# Desorption energy from the temperature dependence of sticking

The mean translational energy of molecules leaving a surface at temperature $T$ follows from how their sticking probability responds to gas temperature:

$$\langle E\rangle_{\rm des}=2k_BT+k_BT^2\left.\frac{\partial\ln\bar S(T_g,T)}{\partial T_g}\right|_{T_g=T}$$

Here $\bar S(T_g,T)$ is the flux-averaged sticking probability of a gas at temperature $T_g$ on a surface held at $T$. The derivative acts on the gas temperature while the surface temperature stays fixed.

## Premises and conventions

1. The gas is ideal and classical in its translation. A molecule has mass $m$, velocity $\mathbf u$ and translational energy $E=mu^2/2$. The surface normal is $z$, pointing into the gas.
2. The molecules are structureless. The extension to internal states is given below.
3. "Sticking" means entering the adsorbed state, which is in thermal equilibrium with the surface at $T$ and at a fixed coverage. Molecules that scatter back without entering this state do not count as desorbing.
4. The microscopic dynamics is invariant under time reversal.
5. Desorption into vacuum leaves the adsorbed layer in its equilibrium distribution at the same $T$ and coverage.
6. Averages are taken over the total flux: each molecule that crosses a plane parallel to the surface counts once, whatever its direction.

For an outgoing velocity $\mathbf u$ with $u_z>0$, let $s(\mathbf u)$ be the sticking probability of a molecule that arrives with the reversed velocity $-\mathbf u$. It is evaluated at surface temperature $T$, satisfies $0\le s\le1$, and is not zero everywhere.

## Step 1: Detailed balance fixes the desorbing flux

Place the surface in equilibrium with its gas at temperature $T$. The flux arriving with velocity $-\mathbf u$ is proportional to

$$u_z\,e^{-E/k_BT}\,d^3u .$$

The factor $u_z$ appears because faster approach along the normal brings more molecules to the surface per unit time. A fraction $s(\mathbf u)$ of this flux sticks.

Time reversal turns each sticking trajectory into a desorbing trajectory with outgoing velocity $\mathbf u$. In equilibrium the two sets of trajectories occur at equal rates, so the desorbing flux is proportional to

$$s(\mathbf u)\,u_z\,e^{-E/k_BT}\,d^3u .$$

By premise 5, removing the gas leaves this velocity distribution unchanged. Its mean energy is therefore

$$\langle E\rangle_{\rm des}=
\frac{\int_{u_z>0}E\,s\,u_z\,e^{-E/k_BT}\,d^3u}
{\int_{u_z>0}s\,u_z\,e^{-E/k_BT}\,d^3u}.$$

**Internal states.** Let the molecule have internal states $j$ with equilibrium populations $p_j(T)$. Detailed balance holds for each state, and summing over $j$ gives the same expression with $s=\sum_jp_j(T)\,s_j$. The rule then holds for translational energy, provided that $T_g$ denotes the translational temperature and the internal populations stay at $T$ during the differentiation.

## Step 2: Write sticking as a ratio of integrals

Let $\beta=1/k_BT_g$ and define

$$N(\beta)=\int_{u_z>0}s(\mathbf u)\,u_z\,e^{-\beta E}\,d^3u,
\qquad
D(\beta)=\int_{u_z>0}u_z\,e^{-\beta E}\,d^3u .$$

The first integral measures the sticking flux and the second the arriving flux. Their common prefactor cancels, so $\bar S=N/D$.

The integral $D$ factorises. The two parallel velocity components give $2\pi/(\beta m)$, and the normal component gives

$$\int_0^\infty u_z e^{-\beta mu_z^2/2}\,du_z=\frac1{\beta m}.$$

Hence

$$D(\beta)=\frac{2\pi}{m^2\beta^2},\qquad
-\frac{d\ln D}{d\beta}=\frac2\beta=2k_BT_g .$$

This is the mean energy of the whole arriving flux.

## Step 3: Differentiate

The function $s$ does not depend on $\beta$, because the surface temperature is fixed. Since $s\le1$, for every $\beta\ge\beta_1>0$ the differentiated integrand is bounded by the integrable function $E\,u_ze^{-\beta_1E}$. Differentiation under the integral is therefore allowed:

$$-\frac{dN}{d\beta}=\int_{u_z>0}E\,s\,u_z\,e^{-\beta E}\,d^3u .$$

Dividing by $N$ and setting $T_g=T$ reproduces the mean energy of Step 1. With $\ln N=\ln D+\ln\bar S$,

$$\langle E\rangle_{\rm des}
=-\left.\frac{d\ln N}{d\beta}\right|_{T_g=T}
=2k_BT-\left.\frac{\partial\ln\bar S}{\partial\beta}\right|_{T_g=T}.$$

From $d\beta/dT_g=-1/(k_BT_g^2)$ it follows that $-\partial/\partial\beta=k_BT_g^2\,\partial/\partial T_g$. Substitution gives the sum rule stated at the start.

## Step 4: Read the sign of the shift

Let $\langle\cdot\rangle_0$ denote an average over the arriving equilibrium flux at $T$. Then $\bar S=\langle s\rangle_0$ and $\langle E\rangle_{\rm des}=\langle Es\rangle_0/\langle s\rangle_0$. Subtracting $\langle E\rangle_0=2k_BT$ gives

$$\langle E\rangle_{\rm des}-2k_BT=
\frac{\langle Es\rangle_0-\langle E\rangle_0\langle s\rangle_0}{\langle s\rangle_0}.$$

The shift is the covariance of energy and sticking, divided by the mean sticking. If $s$ is a falling function of $E$, two independent draws satisfy $(E-E')(s-s')\le0$. The average of this product is twice the covariance, so the shift cannot be positive. For a rising function the inequality reverses.

## Step 5: Sticking controlled by normal energy

Now let $s$ depend on the normal energy $E_n=mu_z^2/2$ alone. Since $u_z\,du_z=dE_n/m$, the parallel integrals cancel and

$$\bar S(T_g,T)=\frac1{k_BT_g}\int_0^\infty s(E_n)\,e^{-E_n/k_BT_g}\,dE_n .$$

The parallel motion contributes $k_BT$ to the desorption energy. The whole shift lies in the normal motion.

**Activated step.** Let $s=A$ for $E_n\ge E_0$ and $s=0$ below, with constant $0<A\le1$. The integral gives

$$\bar S=A\,e^{-E_0/k_BT_g},\qquad
k_BT^2\left.\frac{\partial\ln\bar S}{\partial T_g}\right|_{T_g=T}=E_0,$$

and therefore

$$\langle E\rangle_{\rm des}=2k_BT+E_0 .$$

**Falling sticking.** Let $s=S_0e^{-E_n/W}$ with constant $0<S_0\le1$ and decay energy $W>0$. Then

$$\bar S=\frac{S_0}{k_BT_g}\int_0^\infty e^{-E_n(1/k_BT_g+1/W)}\,dE_n
=\frac{S_0}{1+k_BT_g/W}.$$

Its logarithmic derivative is $-k_B/(W+k_BT_g)$, so

$$\langle E\rangle_{\rm des}=2k_BT-\frac{(k_BT)^2}{W+k_BT}.$$

A direct average confirms this. The desorbing normal energies have the exponential distribution $e^{-E_n(1/k_BT+1/W)}$, whose mean is

$$\langle E_n\rangle_{\rm des}=\frac{k_BT\,W}{W+k_BT}=k_BT-\frac{(k_BT)^2}{W+k_BT}.$$

Adding the parallel contribution $k_BT$ recovers the result. The prefactor $S_0$ cancels: the energy shift depends on how sticking varies with energy, not on its overall size.

## Numerical illustration: CO leaving a Pt(111) electrode

Consider a model of CO on a Pt(111) electrode at $T=$ 500 K. The sticking law is the falling exponential above, with an assumed zero-energy sticking $S_0=$ 0.8 and an assumed decay energy $W=$ 0.5 eV. The internal populations of CO are held at the surface temperature, and $s$ is the sticking averaged over them. The results belong to this model.

The thermal energy is $k_BT=$ 43.1 meV, smaller than $W$, so sticking falls slowly on the thermal scale. The formulas give:

| Quantity | Value |
|---|---:|
| Flux-averaged sticking at $T_g=T$ | 0.737 |
| Reference energy $2k_BT$ | 86.2 meV |
| Reduction $(k_BT)^2/(W+k_BT)$ | 3.42 meV |
| Mean desorption energy $\langle E\rangle_{\rm des}$ | 82.8 meV |
| Equivalent temperature $\langle E\rangle_{\rm des}/2k_B$ | 480 K |

The same reduction can be obtained from sticking at two gas temperatures. With the surface still at 500 K, the model gives $\bar S=$ 0.7424 at $T_g=$ 450 K and $\bar S=$ 0.7307 at $T_g=$ 550 K. Replacing the derivative by the difference quotient of $\ln\bar S$, with unrounded values, gives a reduction of 3.42 meV.

The desorbing CO thus carries a mean translational energy of 82.8 meV. A full Maxwell flux with this mean energy would have a temperature of 480 K, below the surface temperature, because slow molecules stick more readily and, by detailed balance, are favoured in desorption.

The plot below shows $\langle E\rangle_{\rm des}$ for the falling exponential as a function of the decay energy $W$, with the surface held at 500 K. For $W\gg k_BT$ the energy approaches the full-flux value $2k_BT$, and for $W\ll k_BT$ it falls towards $k_BT$, the contribution of the parallel motion alone. The CO model, marked at $W=$ 0.5 eV, lies close to the upper limit.

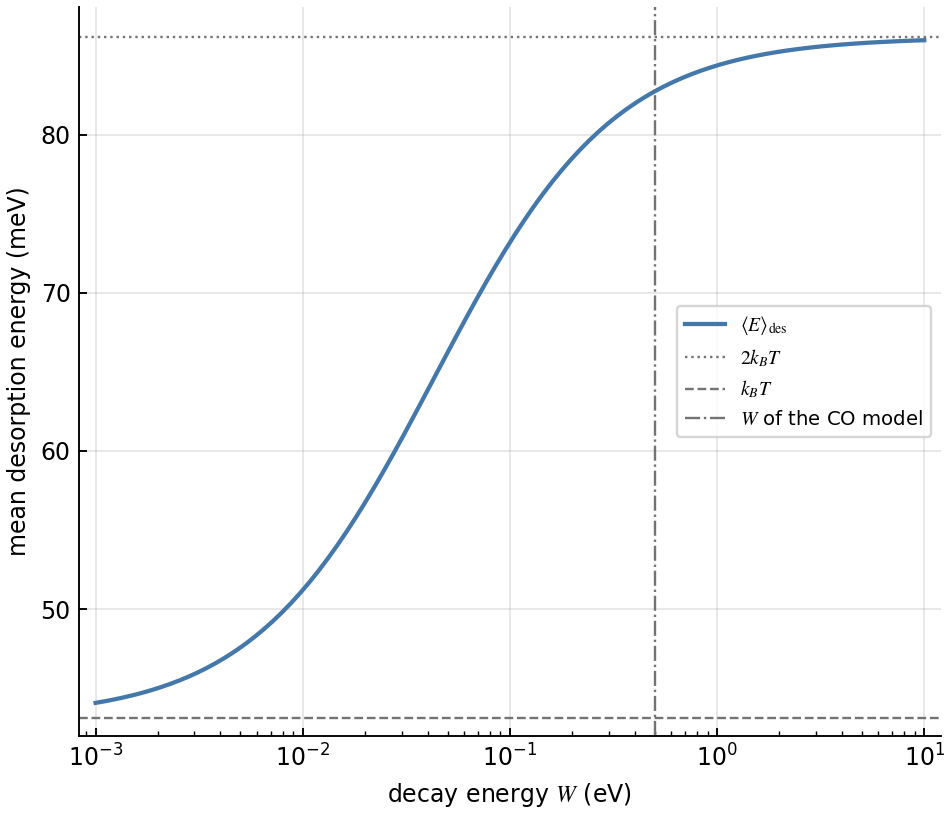

